\section{Full well of a vertical photodiode between pinned trenches}

\subsection{Geometry, potentials and the two end states}

A vertical storage region is an n-type slab of width $w$, depth $H$ and length $L$. Its two large faces, each of area $HL$, lie at $x=\pm w/2$ and border p$^+$ layers that line the trenches. The width $w$ is measured between the two metallurgical junctions. The slab has a uniform density $N_{\mathrm D}$ of ionised donors and permittivity $\varepsilon$. The elementary charge is $q>0$. All fields depend on $x$ alone, so the top, the bottom and the two ends of the slab contribute nothing.

The p$^+$ layers are treated as conductors: the electrostatic potential $\phi$ is zero throughout both of them, and no depletion extends into them. This is the sense in which the faces are pinned.

Let $V$ be the electron quasi-Fermi potential of the slab, measured from the Fermi potential of the p$^+$ layers and counted positive when electrons have been removed. Where electrons are present, the electrostatic potential is
\begin{equation}
\Phi = V+V_{\mathrm{bi}},
\label{eq:offset}
\end{equation}
with $V_{\mathrm{bi}}>0$ the built-in potential, independent of $V$. Two states bound the storage range:
\begin{itemize}
\item \emph{Empty}: the last electrons leave at $V=V_{\mathrm{pin}}>0$, the pinning voltage, where $\Phi=V_{\mathrm{pin}}+V_{\mathrm{bi}}$.
\item \emph{Full}: the slab is in equilibrium with its pinned faces, so $V=0$ and $\Phi=V_{\mathrm{bi}}$.
\end{itemize}
The full well $N$ is the number of electrons held in the full state. The result to be derived is
\begin{equation}
N=\frac{8\varepsilon HL}{q\,w}\left[V_{\mathrm{pin}}+V_{\mathrm{bi}}-\sqrt{V_{\mathrm{bi}}\left(V_{\mathrm{pin}}+V_{\mathrm{bi}}\right)}\right].
\label{eq:fullwell}
\end{equation}

\subsection{First derivation: depletion layers and a neutral core}

Suppose that a layer of thickness $d$ at each face is free of electrons, and that the core between the two layers is neutral. Let $y$ be the distance from one face into the slab. Poisson's equation in the depleted layer is
\begin{equation}
\frac{d^2\phi}{dy^2}=-\frac{qN_{\mathrm D}}{\varepsilon},\qquad 0<y<d .
\end{equation}
The field vanishes in the neutral core, so $d\phi/dy=0$ at $y=d$. One integration gives
\begin{equation}
\frac{d\phi}{dy}=\frac{qN_{\mathrm D}}{\varepsilon}(d-y).
\end{equation}
A second integration, with $\phi(0)=0$, gives the potential of the core:
\begin{equation}
\Phi=\int_0^d\frac{qN_{\mathrm D}}{\varepsilon}(d-y)\,dy=\frac{qN_{\mathrm D}d^2}{2\varepsilon}.
\label{eq:drop}
\end{equation}

In the empty state the two depleted layers meet at the midplane, so $d=w/2$. Equation~\eqref{eq:drop} then fixes the doping that belongs to a chosen pinning voltage:
\begin{equation}
V_{\mathrm{pin}}+V_{\mathrm{bi}}=\frac{qN_{\mathrm D}w^2}{8\varepsilon},
\qquad
N_{\mathrm D}=\frac{8\varepsilon\left(V_{\mathrm{pin}}+V_{\mathrm{bi}}\right)}{q\,w^2}.
\label{eq:doping}
\end{equation}

In the full state $\Phi=V_{\mathrm{bi}}$, and each depleted layer has the thickness
\begin{equation}
d_0=\sqrt{\frac{2\varepsilon V_{\mathrm{bi}}}{qN_{\mathrm D}}}
=\frac{w}{2}\sqrt{\frac{V_{\mathrm{bi}}}{V_{\mathrm{pin}}+V_{\mathrm{bi}}}} .
\label{eq:dzero}
\end{equation}
The second form follows on inserting Eq.~\eqref{eq:doping}. Since $V_{\mathrm{pin}}>0$, $d_0<w/2$ and a core of width $w-2d_0$ remains. Neutrality makes its electron density $N_{\mathrm D}$, so
\begin{equation}
N=N_{\mathrm D}HL\,(w-2d_0)
=N_{\mathrm D}HL\,w\left[1-\sqrt{\frac{V_{\mathrm{bi}}}{V_{\mathrm{pin}}+V_{\mathrm{bi}}}}\right].
\label{eq:count}
\end{equation}
Inserting $N_{\mathrm D}w=8\varepsilon(V_{\mathrm{pin}}+V_{\mathrm{bi}})/(qw)$ and multiplying out the bracket gives Eq.~\eqref{eq:fullwell}.

\subsection{Second derivation: minimum of the field energy}

This route starts from an unknown electron density $n(x)\ge 0$ and supposes neither a neutral core nor a depleted layer. Let $\nu=\int_{-w/2}^{w/2}n\,dx$ be the number of electrons per unit face area, with $0\le\nu\le N_{\mathrm D}w$. The electrons arrange themselves so that the field energy is least at given $\nu$.

\paragraph{Symmetry.} A density $n(x)$ and its mirror image $n(-x)$ have equal field energies and equal $\nu$. The average of the two densities has the average of the two fields, because Gauss's law and the condition $\phi=0$ at both faces are linear. The energy density $\varepsilon E^2/2$ is convex in $E$, so the averaged density has no larger energy than the original. It therefore suffices to search among even densities, for which $E(0)=0$.

\paragraph{The best density.} For $x\ge0$ define $m(x)=\int_0^x n(x')\,dx'$. Gauss's law gives
\begin{equation}
E(x)=\frac{q}{\varepsilon}\left[N_{\mathrm D}x-m(x)\right],
\end{equation}
and the field energy per unit face area, both halves included, is
\begin{equation}
U=\frac{q^2}{\varepsilon}\int_0^{w/2}\left[N_{\mathrm D}x-m(x)\right]^2dx .
\label{eq:energy}
\end{equation}
Because $n\ge0$ and each half holds $\nu/2$ electrons per unit area, $0\le m(x)\le\nu/2$. At every $x$ the integrand is least for the allowed $m$ closest to $N_{\mathrm D}x$:
\begin{equation}
m(x)=\min\left(N_{\mathrm D}x,\ \nu/2\right).
\end{equation}
This function does not decrease with $x$ and reaches $\nu/2$ by $x=w/2$, so it belongs to a permitted density and minimises the whole integral. Its slope is $n=N_{\mathrm D}$ for $|x|<\nu/(2N_{\mathrm D})$ and $n=0$ beyond. The neutral core is thus a consequence of the minimum.

\paragraph{The energy and its slope.} The integrand vanishes inside the core, which leaves
\begin{equation}
U(\nu)=\frac{q^2}{\varepsilon}\int_{\nu/(2N_{\mathrm D})}^{w/2}\left(N_{\mathrm D}x-\frac{\nu}{2}\right)^2dx
=\frac{q^2\left(N_{\mathrm D}w-\nu\right)^3}{24\,\varepsilon N_{\mathrm D}} .
\label{eq:Unu}
\end{equation}
To connect $U$ with the potential, vary the charge density by $\delta\rho$. With $E=-d\phi/dx$ and $\varepsilon\,d(\delta E)/dx=\delta\rho$, integration by parts gives
\begin{equation}
\delta U=\int_{-w/2}^{w/2}\varepsilon E\,\delta E\,dx=\int_{-w/2}^{w/2}\phi\,\delta\rho\,dx ,
\end{equation}
where the boundary term vanishes because $\phi=0$ at the faces. An increase $\delta\nu$ places electrons at the edges of the core, where $\phi=\Phi$. Hence $\delta U=-q\Phi\,\delta\nu$, and
\begin{equation}
\Phi=-\frac1q\frac{dU}{d\nu}=\frac{q\left(N_{\mathrm D}w-\nu\right)^2}{8\,\varepsilon N_{\mathrm D}} .
\label{eq:PhiNu}
\end{equation}

\paragraph{The two end states.} The empty state has $\nu=0$ and $\Phi=V_{\mathrm{pin}}+V_{\mathrm{bi}}$; the full state has $\nu=N/(HL)$ and $\Phi=V_{\mathrm{bi}}$. Equation~\eqref{eq:PhiNu} becomes
\begin{equation}
V_{\mathrm{pin}}+V_{\mathrm{bi}}=\frac{qN_{\mathrm D}w^2}{8\varepsilon},
\qquad
\left(1-\frac{N}{N_{\mathrm D}wHL}\right)^2=\frac{V_{\mathrm{bi}}}{V_{\mathrm{pin}}+V_{\mathrm{bi}}} ,
\end{equation}
the second relation being the quotient of the two conditions. Since $N\le N_{\mathrm D}wHL$, the positive root applies:
\begin{equation}
N=N_{\mathrm D}wHL\left[1-\sqrt{\frac{V_{\mathrm{bi}}}{V_{\mathrm{pin}}+V_{\mathrm{bi}}}}\right].
\end{equation}
Eliminating $N_{\mathrm D}$ with the first relation gives Eq.~\eqref{eq:fullwell} again.

\subsection{What each route assumes}

Both routes share the model of the first subsection: uniform ionised donors, fields along $x$ alone, p$^+$ faces at one fixed potential without depletion of their own, a constant $V_{\mathrm{bi}}$, and a full state defined by $V=0$. Both use Gauss's law, the first in the form of Poisson's equation.

\begin{itemize}
\item \emph{The first route} assumes the form of the charge density: $qN_{\mathrm D}$ in two layers with sharp edges, and zero between them. It needs no statement about energy.
\item \emph{The second route} assumes that the electrons reach the minimum of the electrostatic energy at each $\nu$. Thermal and quantum kinetic contributions are left out of the quantity that is minimised. The sharp edges and the neutral core then follow.
\end{itemize}

\subsection{Scaling and a model pixel}

At fixed $V_{\mathrm{pin}}$ and $V_{\mathrm{bi}}$, Eq.~\eqref{eq:fullwell} gives $N\propto HL/w$. The inverse dependence on width requires the doping to follow Eq.~\eqref{eq:doping}, that is $N_{\mathrm D}\propto 1/w^2$. At fixed doping and fixed $V_{\mathrm{bi}}$ the trend is the opposite: Eq.~\eqref{eq:count} reads $N=N_{\mathrm D}HL(w-2d_0)$ with $d_0$ independent of $w$, so $N$ grows with $w$, while $V_{\mathrm{pin}}+V_{\mathrm{bi}}$ grows as $w^2$.

The full well falls with increasing width at fixed pinning voltage but rises at fixed doping, and the two curves cross at $w=$ 300 nm, where they describe the same slab. Plotted is $N$ against $w$ for $H=$ 2000 nm and the assumed values $L=$ 500 nm, relative permittivity 12 and $V_{\mathrm{bi}}=$ 0.9 V. One curve holds $V_{\mathrm{pin}}$ at an assumed 1.0 V, the other holds $N_{\mathrm D}$ at 1.12 × 10¹⁷ cm$^{-3}$.

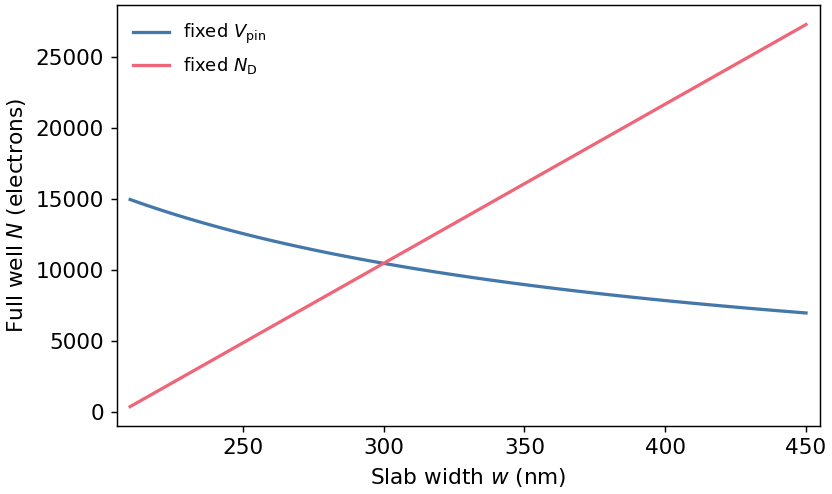

For $V_{\mathrm{pin}}\to0$ the bracket in Eq.~\eqref{eq:fullwell} tends to $V_{\mathrm{pin}}/2$, and
\begin{equation}
qN\to\frac{4\varepsilon HL}{w}\,V_{\mathrm{pin}} .
\end{equation}
The factor before $V_{\mathrm{pin}}$ is the capacitance of two parallel capacitors of area $HL$ and spacing $w/2$, one from the midplane to each face.

The price of a narrow slab is the field at its faces. In the empty state this is
\begin{equation}
E_{\mathrm{face}}=\frac{qN_{\mathrm D}w}{2\varepsilon}=\frac{4\left(V_{\mathrm{pin}}+V_{\mathrm{bi}}\right)}{w},
\end{equation}
which rises as $1/w$, in proportion to the full well.

Consider a model pixel with a pitch of 700 nm and a slab depth $H=$ 2000 nm. The remaining parameters are assumed: $w=$ 300 nm, $L=$ 500 nm, relative permittivity 12, $V_{\mathrm{pin}}=$ 1.0 V and $V_{\mathrm{bi}}=$ 0.9 V. The model then gives:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Donor density $N_{\mathrm D}$ & 1.12 × 10¹⁷ cm$^{-3}$ \\
Depleted thickness $d_0$ at each face, full state & 103 nm \\
Core width $w-2d_0$, full state & 93.5 nm \\
Full well $N$ & 1.05 × 10⁴ electrons \\
Face field $E_{\mathrm{face}}$, empty state & 2.53 × 10⁵ V/cm \\
\hline
\end{tabular}
\end{center}

The condition of fixed $V_{\mathrm{bi}}$ can be relaxed. Let the width be halved at fixed $V_{\mathrm{pin}}$, with the Fermi level of the p$^+$ layers unchanged relative to their bands, the same band parameters, and Boltzmann statistics for the core electrons. The built-in potential then shifts with the logarithm of the doping ratio, and its new value $V_{\mathrm{bi}}'$ satisfies
\begin{equation}
V_{\mathrm{bi}}'=V_{\mathrm{bi}}+\frac{k_{\mathrm B}T}{q}\ln\left[\frac{4\left(V_{\mathrm{pin}}+V_{\mathrm{bi}}'\right)}{V_{\mathrm{pin}}+V_{\mathrm{bi}}}\right].
\end{equation}
At 300 K the model parameters give a shift of 36.3 mV, and the full well grows by a factor 1.992 instead of 2. The factor lies below 2 because the bracket in Eq.~\eqref{eq:fullwell} falls as $V_{\mathrm{bi}}$ rises: its derivative is
\begin{equation}
1-\frac{V_{\mathrm{pin}}+2V_{\mathrm{bi}}}{2\sqrt{V_{\mathrm{bi}}\left(V_{\mathrm{pin}}+V_{\mathrm{bi}}\right)}}<0 ,
\end{equation}
since the arithmetic mean of the unequal positive numbers $V_{\mathrm{bi}}$ and $V_{\mathrm{pin}}+V_{\mathrm{bi}}$ exceeds their geometric mean.